## Premises and conventions

A charged field in its vacuum state is exposed to a classical electric field along the $3$-axis. Units are $\hbar=c=1$ until the numerical illustration. The mass is $m$, the charge is $e>0$, and $E>0$ is the peak field. Two profiles are treated:

$$
E(t)=E\,\mathrm{sech}^2(\omega t),\qquad E(x_3)=E\,\mathrm{sech}^2(kx_3).
$$

Their inhomogeneity parameters are $\gamma=m\omega/eE$ and $\gamma=mk/eE$ respectively.

The vacuum amplitude is $e^{i\Gamma}$, so the vacuum persists with probability $e^{-2\,\mathrm{Im}\,\Gamma}$. The derivation rests on three premises.

1. The field is a prescribed background, and $\Gamma$ is taken at one loop. The exchange of quantised photons is left out.
2. The ratio $m^2/eE$ is large at fixed $\gamma$, and the loop integral is evaluated by stationary points.
3. The leading part of $\mathrm{Im}\,\Gamma$ comes from the stationary loop traversed once that connects continuously, as $\gamma\to0$, to the constant-field contribution calculated next. The exponent is derived; the prefactor is not.

## From the determinant to closed paths

Let $t=-ix_4$. For a complex scalar field the Euclidean functional integral is Gaussian. Its logarithm $W$, which continues to $i\Gamma$ in real time, is, up to a field-independent constant,

$$
W=-\mathrm{Tr}\ln(-D^2+m^2)=\int_0^\infty\frac{dT}{T}\,e^{-m^2T}\,\mathrm{Tr}\,e^{TD^2}.
$$

The trace of the heat kernel is a path integral over closed paths of proper-time period $T$:

$$
W=\int_0^\infty\frac{dT}{T}\,e^{-m^2T}\oint\mathcal Dx\;
\exp\left[-\int_0^T\frac{\dot x^2}{4}\,d\tau+ie\oint A_\mu dx_\mu\right]. \tag{1}
$$

**The constant field.** For constant $E$ the path integral in (1) is Gaussian. Per unit four-volume it equals $(4\pi T)^{-2}\,eET/\sin(eET)$, which gives the effective Lagrangian

$$
\mathcal L=\frac{1}{16\pi^2}\int_0^\infty\frac{dT}{T^3}\,e^{-m^2T}\,\frac{eET}{\sin(eET)} .
$$

The divergences at $T\to0$ are real and are removed by renormalisation. The first pole lies at $T=\pi/eE$. There the function $T^{-3}e^{-m^2T}eET/\sin(eET)$ has the residue $-(eE/\pi)^2e^{-\pi m^2/eE}$. The contour passes the pole on the side that makes $\mathrm{Im}\,\mathcal L$ positive, as a persistence probability below one requires. Half a turn around the pole contributes $\pi$ times the modulus of the residue:

$$
\mathrm{Im}\,\mathcal L\big|_{\text{first pole}}=\frac{(eE)^2}{16\pi^3}\,e^{-\pi m^2/eE}. \tag{2}
$$

This fixes the exponent that the stationary loop must reproduce at $\gamma\to0$.

**Eliminating the proper time.** Set $\tau=Tv$ with $0\le v\le1$, and define $a^2=\int_0^1(dx/dv)^2dv$. The $T$-dependence of (1), apart from the path measure, then gives

$$
\int_0^\infty\frac{dT}{T}\,e^{-m^2T-a^2/4T}=2K_0(ma). \tag{3}
$$

The exponent is stationary at $T_*=a/2m$, where it equals $-ma$. The path measure supplies powers of $T$ and leaves this leading exponent unchanged.

Variation of $ma-ie\oint A\cdot dx$ with respect to the path gives an acceleration $d^2x_\mu/dv^2$ proportional to $F_{\mu\nu}\,dx_\nu/dv$. Since $F_{\mu\nu}$ is antisymmetric, the acceleration is perpendicular to the velocity. The speed $|dx/dv|$ is therefore constant, and $a$ equals the length $L$ of the loop. The coordinates $x_1$ and $x_2$ feel no force, so periodicity makes them constant. The stationary loop lies in the $(x_3,x_4)$ plane, and its action is

$$
S=mL-ie\oint A_\mu dx_\mu. \tag{4}
$$

## One action for both profiles

The coupling phase of a charge $e$ in real time is $e\int(A_3\,dx_3-\phi\,dt)$, with $A_3$ the component of the vector potential.

*Temporal profile.* Take $\phi=0$ and $A_3=-(E/\omega)\tanh\omega t$, so that $-\partial_tA_3=E(t)$. At $t=-ix_4$ this becomes $A_3=i(E/\omega)\tan\omega x_4$, and

$$
-ie\oint A_3\,dx_3=\frac{eE}{\omega}\oint\tan(\omega x_4)\,dx_3 .
$$

*Spatial profile.* Take $A_3=0$ and $\phi=-(E/k)\tanh kx_3$, so that $-\partial_3\phi=E(x_3)$. With $dt=-i\,dx_4$,

$$
ie\oint\phi\,dt=-\frac{eE}{k}\oint\tanh(kx_3)\,dx_4 .
$$

Reversing the direction of traversal changes the sign of either line integral, and the loop sum contains both directions. The two cases can therefore be written together. Let $y$ be the coordinate on which the field depends, $z$ the other coordinate, and $\kappa$ the inverse scale.

| | temporal | spatial |
|---|---|---|
| $(y,z)$ | $(x_4,x_3)$ | $(x_3,x_4)$ |
| $\kappa$ | $\omega$ | $k$ |
| $\sigma$ | $+1$ | $-1$ |
| $g(y)$ | $\tan(\omega y)/\omega$ | $\tanh(ky)/k$ |

In both columns $\gamma=m\kappa/eE$ and

$$
g'(y)=1+\sigma\kappa^2g^2. \tag{5}
$$

The loop runs counterclockwise in the plane with $z$ horizontal and $y$ vertical. Equation (4) and Green's theorem give

$$
S=mL+eE\oint g(y)\,dz=mL-eE\iint g'(y)\,dy\,dz. \tag{6}
$$

The first term is the cost of the loop's length, and the second is the flux of the continued field through it. In the temporal case the loop stays in the strip $|\omega x_4|<\pi/2$, where the continued field $E\sec^2(\omega x_4)$ is regular.

With lengths measured in units of $m/eE$, both terms of (6) are proportional to $m^2/eE$, and the remaining functional depends on $\gamma$ alone. A large $m^2/eE$ at fixed $\gamma$ is thus the parameter that justifies the stationary-point evaluation.

## The closed orbit

Let $s$ be arc length, let a prime on a coordinate denote $d/ds$, and write $u=z'$. Then

$$
u^2+y'^2=1. \tag{7}
$$

The integrand of (6) does not contain $z$ itself, so the momentum conjugate to $z$ is conserved:

$$
mu+eE\,g(y)=P. \tag{8}
$$

With $c_0=\kappa P/eE$ this reads $\kappa g=c_0-\gamma u$. Differentiation and (5) yield

$$
dy=-\frac{\gamma}{\kappa}\,\frac{du}{1+\sigma(c_0-\gamma u)^2}. \tag{9}
$$

On a counterclockwise orbit $u=+1$ at the lowest $y$ and $u=-1$ at the highest. The rising half has $y'=\sqrt{1-u^2}$, and the falling half has the opposite sign.

**Closure fixes the constant.** Since $dz=u\,ds=u\,dy/y'$, one oscillation in $y$ displaces the orbit along $z$ by

$$
\Delta z=\frac{2\gamma}{\kappa}\int_{-1}^{1}\frac{u\,D(u)}{\sqrt{1-u^2}}\,du,\qquad
D(u)=\frac{1}{1+\sigma(c_0-\gamma u)^2}.
$$

Combining the points $u$ and $-u$ uses the identity

$$
D(u)-D(-u)=4\sigma c_0\gamma u\,D(u)D(-u).
$$

On an orbit that oscillates between finite turning points, $D$ is positive. Hence $\Delta z$ has the sign of $\sigma c_0$ and vanishes if and only if $c_0=0$. A closed orbit has $P=0$.

**Existence.** In the temporal case $\kappa g=\tan\omega x_4$ takes every real value, so both turning points exist for every $\gamma>0$. In the spatial case $\kappa g=\tanh kx_3$ lies strictly between $-1$ and $1$. With $c_0=0$ the turning points are at $\tanh kx_3=\pm\gamma$, and they are finite if and only if $\gamma<1$.

**Shape.** Put $q=\sqrt{1-u^2}$ and measure $z$ from the vertical symmetry axis of the loop. On the rising half, which is the right-hand half, $dq=-u\,du/q$. Equations (7) and (9) then give

$$
dz=\frac{\gamma}{\kappa}\,\frac{dq}{1+\sigma\gamma^2(1-q^2)} .
$$

Integration from $q=0$ gives the two loops:

$$
\text{temporal:}\quad \tan\omega x_4=-\gamma u,\qquad
x_3=\frac{1}{\omega\sqrt{1+\gamma^2}}\,\mathrm{artanh}\frac{\gamma q}{\sqrt{1+\gamma^2}}, \tag{10}
$$

$$
\text{spatial:}\quad \tanh kx_3=-\gamma u,\qquad
x_4=\frac{1}{k\sqrt{1-\gamma^2}}\,\arctan\frac{\gamma q}{\sqrt{1-\gamma^2}}. \tag{11}
$$

The left-hand half is the mirror image. At $q=1$ the temporal loop reaches its half-width $\mathrm{arsinh}(\gamma)/(\omega\sqrt{1+\gamma^2})$ in $x_3$. At $|u|=1$ it reaches its half-height $\arctan(\gamma)/\omega$ in $x_4$. The spatial loop has half-extents $\mathrm{artanh}(\gamma)/k$ in $x_3$ and $\arcsin(\gamma)/(k\sqrt{1-\gamma^2})$ in $x_4$. Both diverge as $\gamma\to1$ at fixed $k$.

## The action

With $P=0$, equation (8) gives $eE\,g=-mu$. Insert this and $dz=u\,ds$ into the line-integral form of (6), then use (7):

$$
S=m\oint(1-u^2)\,ds=m\oint y'^2ds=m\oint y'\,dy .
$$

The two halves contribute equally. Equation (9) with $c_0=0$, together with $m\gamma/\kappa=m^2/eE$, gives

$$
S=\frac{2m^2}{eE}\,I(\sigma\gamma^2),\qquad
I(b)=\int_{-1}^{1}\frac{\sqrt{1-u^2}}{1+bu^2}\,du. \tag{12}
$$

For $b>-1$ and $b\ne0$, substitute $u=\sin\theta$ and write

$$
b\cos^2\theta=(1+b)-(1+b\sin^2\theta).
$$

This separates the integral into

$$
I(b)=\frac1b\left[(1+b)\int_{-\pi/2}^{\pi/2}\frac{d\theta}{1+b\sin^2\theta}-\pi\right].
$$

With $\xi=\tan\theta$ the remaining integral is

$$
\int_{-\infty}^{\infty}\frac{d\xi}{1+(1+b)\xi^2}=\frac{\pi}{\sqrt{1+b}} .
$$

Therefore

$$
I(b)=\frac{\pi(\sqrt{1+b}-1)}{b}=\frac{\pi}{1+\sqrt{1+b}},
$$

and the last form also holds at $b=0$. Equation (12) becomes the result:

$$
\boxed{\;
\begin{aligned}
E\,\mathrm{sech}^2(\omega t):\quad&\mathrm{Im}\,\Gamma\propto\exp\left[-\frac{\pi m^2}{eE}\,\frac{2}{1+\sqrt{1+\gamma^2}}\right],&&\gamma=\frac{m\omega}{eE}>0,\\[4pt]
E\,\mathrm{sech}^2(kx_3):\quad&\mathrm{Im}\,\Gamma\propto\exp\left[-\frac{\pi m^2}{eE}\,\frac{2}{1+\sqrt{1-\gamma^2}}\right],&&\gamma=\frac{mk}{eE}<1.
\end{aligned}\;}
\tag{13}
$$

The proportionality signs stand for prefactors that may depend on $\gamma$ and on $m^2/eE$.

**The length and the flux.** The same substitution gives the length of the loop:

$$
L=\frac{2\gamma}{\kappa}\int_{-\pi/2}^{\pi/2}\frac{d\theta}{1+\sigma\gamma^2\sin^2\theta}
=\frac{2\pi m}{eE\sqrt{1+\sigma\gamma^2}} . \tag{14}
$$

The flux term in (6) can be found separately from the shapes (10) and (11), by integrating the full width of the loop over $dg$. Its difference from $mL$ must equal the action in (13). The numerical illustration uses this separation.

## Spin

For a Dirac field, $W_{\rm D}=\tfrac12\mathrm{Tr}\ln(-\slashed D^2+m^2)$. The squared operator contains, besides $-D^2$, a spin matrix with eigenvalues $\pm ieE g'(y)$, each occurring twice. The matrix has the same direction in spin space at every point, so no path ordering is needed. Relative to the scalar integrand in (1), the loop acquires the factor

$$
-\frac12\cdot4\cos\left[\int_0^T eE\,g'(y)\,d\tau\right].
$$

On the stationary loop $ds=2m\,d\tau$. Write $u=\cos\varphi$ and $y'=\sin\varphi$. Differentiation of (8) gives $m\varphi'=eE\,g'(y)$. The tangent turns through $2\pi$ in one circuit, so

$$
\int_0^{T}eE\,g'\,d\tau=\frac{1}{2m}\oint eE\,g'\,ds=\frac12\oint\varphi'\,ds=\pi .
$$

The spin factor is $2$. In units of $m/eE$ for length, its argument contains no large parameter, so it does not move the stationary point at leading order. Equation (13) therefore holds for scalar and Dirac particles alike.

## Limits and the spatial threshold

For $\gamma\to0$ both exponents in (13) tend to $-\pi m^2/eE$, in agreement with the pole contribution (2).

For $\gamma>0$ the temporal action is smaller than the constant-field action, and it decreases as $\gamma$ grows at fixed $E$. The spatial action is larger and increases with $\gamma$ up to the end of its range. Temporal variation thus weakens the exponential suppression, while spatial variation strengthens it.

For large $\gamma$ the temporal action tends to $2\pi m^2/(eE\gamma)=2\pi m/\omega$. The field strength drops out of this leading exponent. The limit is taken with $m^2/eE$ growing fast enough that the action stays large.

The plot below shows the temporal action divided by the constant-field action $\pi m^2/eE$ at the same peak field, together with its two limits; this ratio depends on $\gamma$ alone. The limiting lines cross at $\gamma=2$, where the full ratio is 0.618. The full curve lies below both lines and passes smoothly from one to the other.

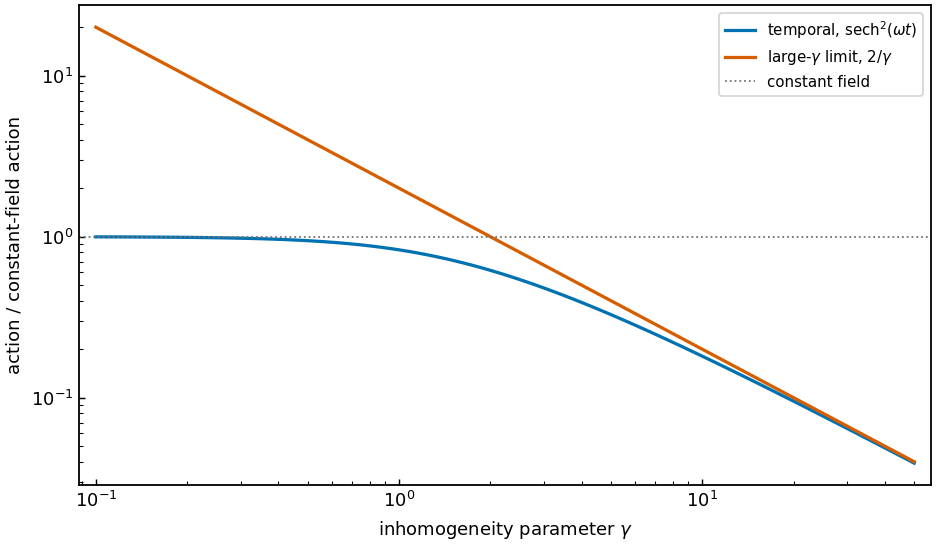

The spatial exponent tends to the finite value $-2\pi m^2/eE$ as $\gamma\to1$. The exponential factor by itself therefore does not vanish there. The end of pair creation follows from energy conservation in the static field. Two opposite charges separated across the whole profile gain at most

$$
e\int_{-\infty}^{\infty}E\,\mathrm{sech}^2(kx_3)\,dx_3=\frac{2eE}{k}=\frac{2m}{\gamma}.
$$

A pair of free particles with nonzero momenta costs more than $2m$. Its creation requires $2m/\gamma>2m$, which is $\gamma<1$. This is the same condition as the existence of the closed spatial orbit. The temporal pulse does not conserve the energy of the charged field, and it has no corresponding bound.

## Numerical illustration: a temporal pulse

Consider electrons and positrons in a pulse $E\,\mathrm{sech}^2(\omega t)$ with $\gamma=$ 2. The peak field is given as 0.1 times $E_{\rm S}=m^2c^3/(e\hbar)$. In SI units the two relations needed are

$$
\omega=\frac{\gamma eE}{mc},\qquad
S=\frac{\pi m^2c^3}{e\hbar E}\,\frac{2}{1+\sqrt{1+\gamma^2}},
$$

where $S$ is now the action divided by $\hbar$.

The peak field is 1.32 × 10¹⁷ V/m. The pulse has the time scale $1/\omega=$ 6.44 × 10⁻²¹ s, and the corresponding energy $\hbar\omega$ is 1.02 × 10⁵ eV. The parameter $m^2c^3/(e\hbar E)$ that multiplies the dimensionless action is 10.

The loop (10) has a half-width of 0.00125 nm in $x_3$. Its half-height, expressed as a length with $x_4$ multiplied by $c$, is 0.00214 nm. The two terms of the action and their difference are as follows.

| Quantity, divided by $\hbar$ | Value |
|---|---|
| length term, from (14) | 28.1 |
| flux term, from the shape (10) | 8.68 |
| action $S$ | 19.4 |
| action of a constant field of the same peak strength | 31.4 |

The exponential factor is $e^{-S}=$ 3.70 × 10⁻⁹. For the constant field it is 2.27 × 10⁻¹⁴. The finite duration of the pulse thus raises the exponential factor by a factor of 1.63 × 10⁵. This is a ratio of exponentials; a ratio of pair yields would also require the prefactors.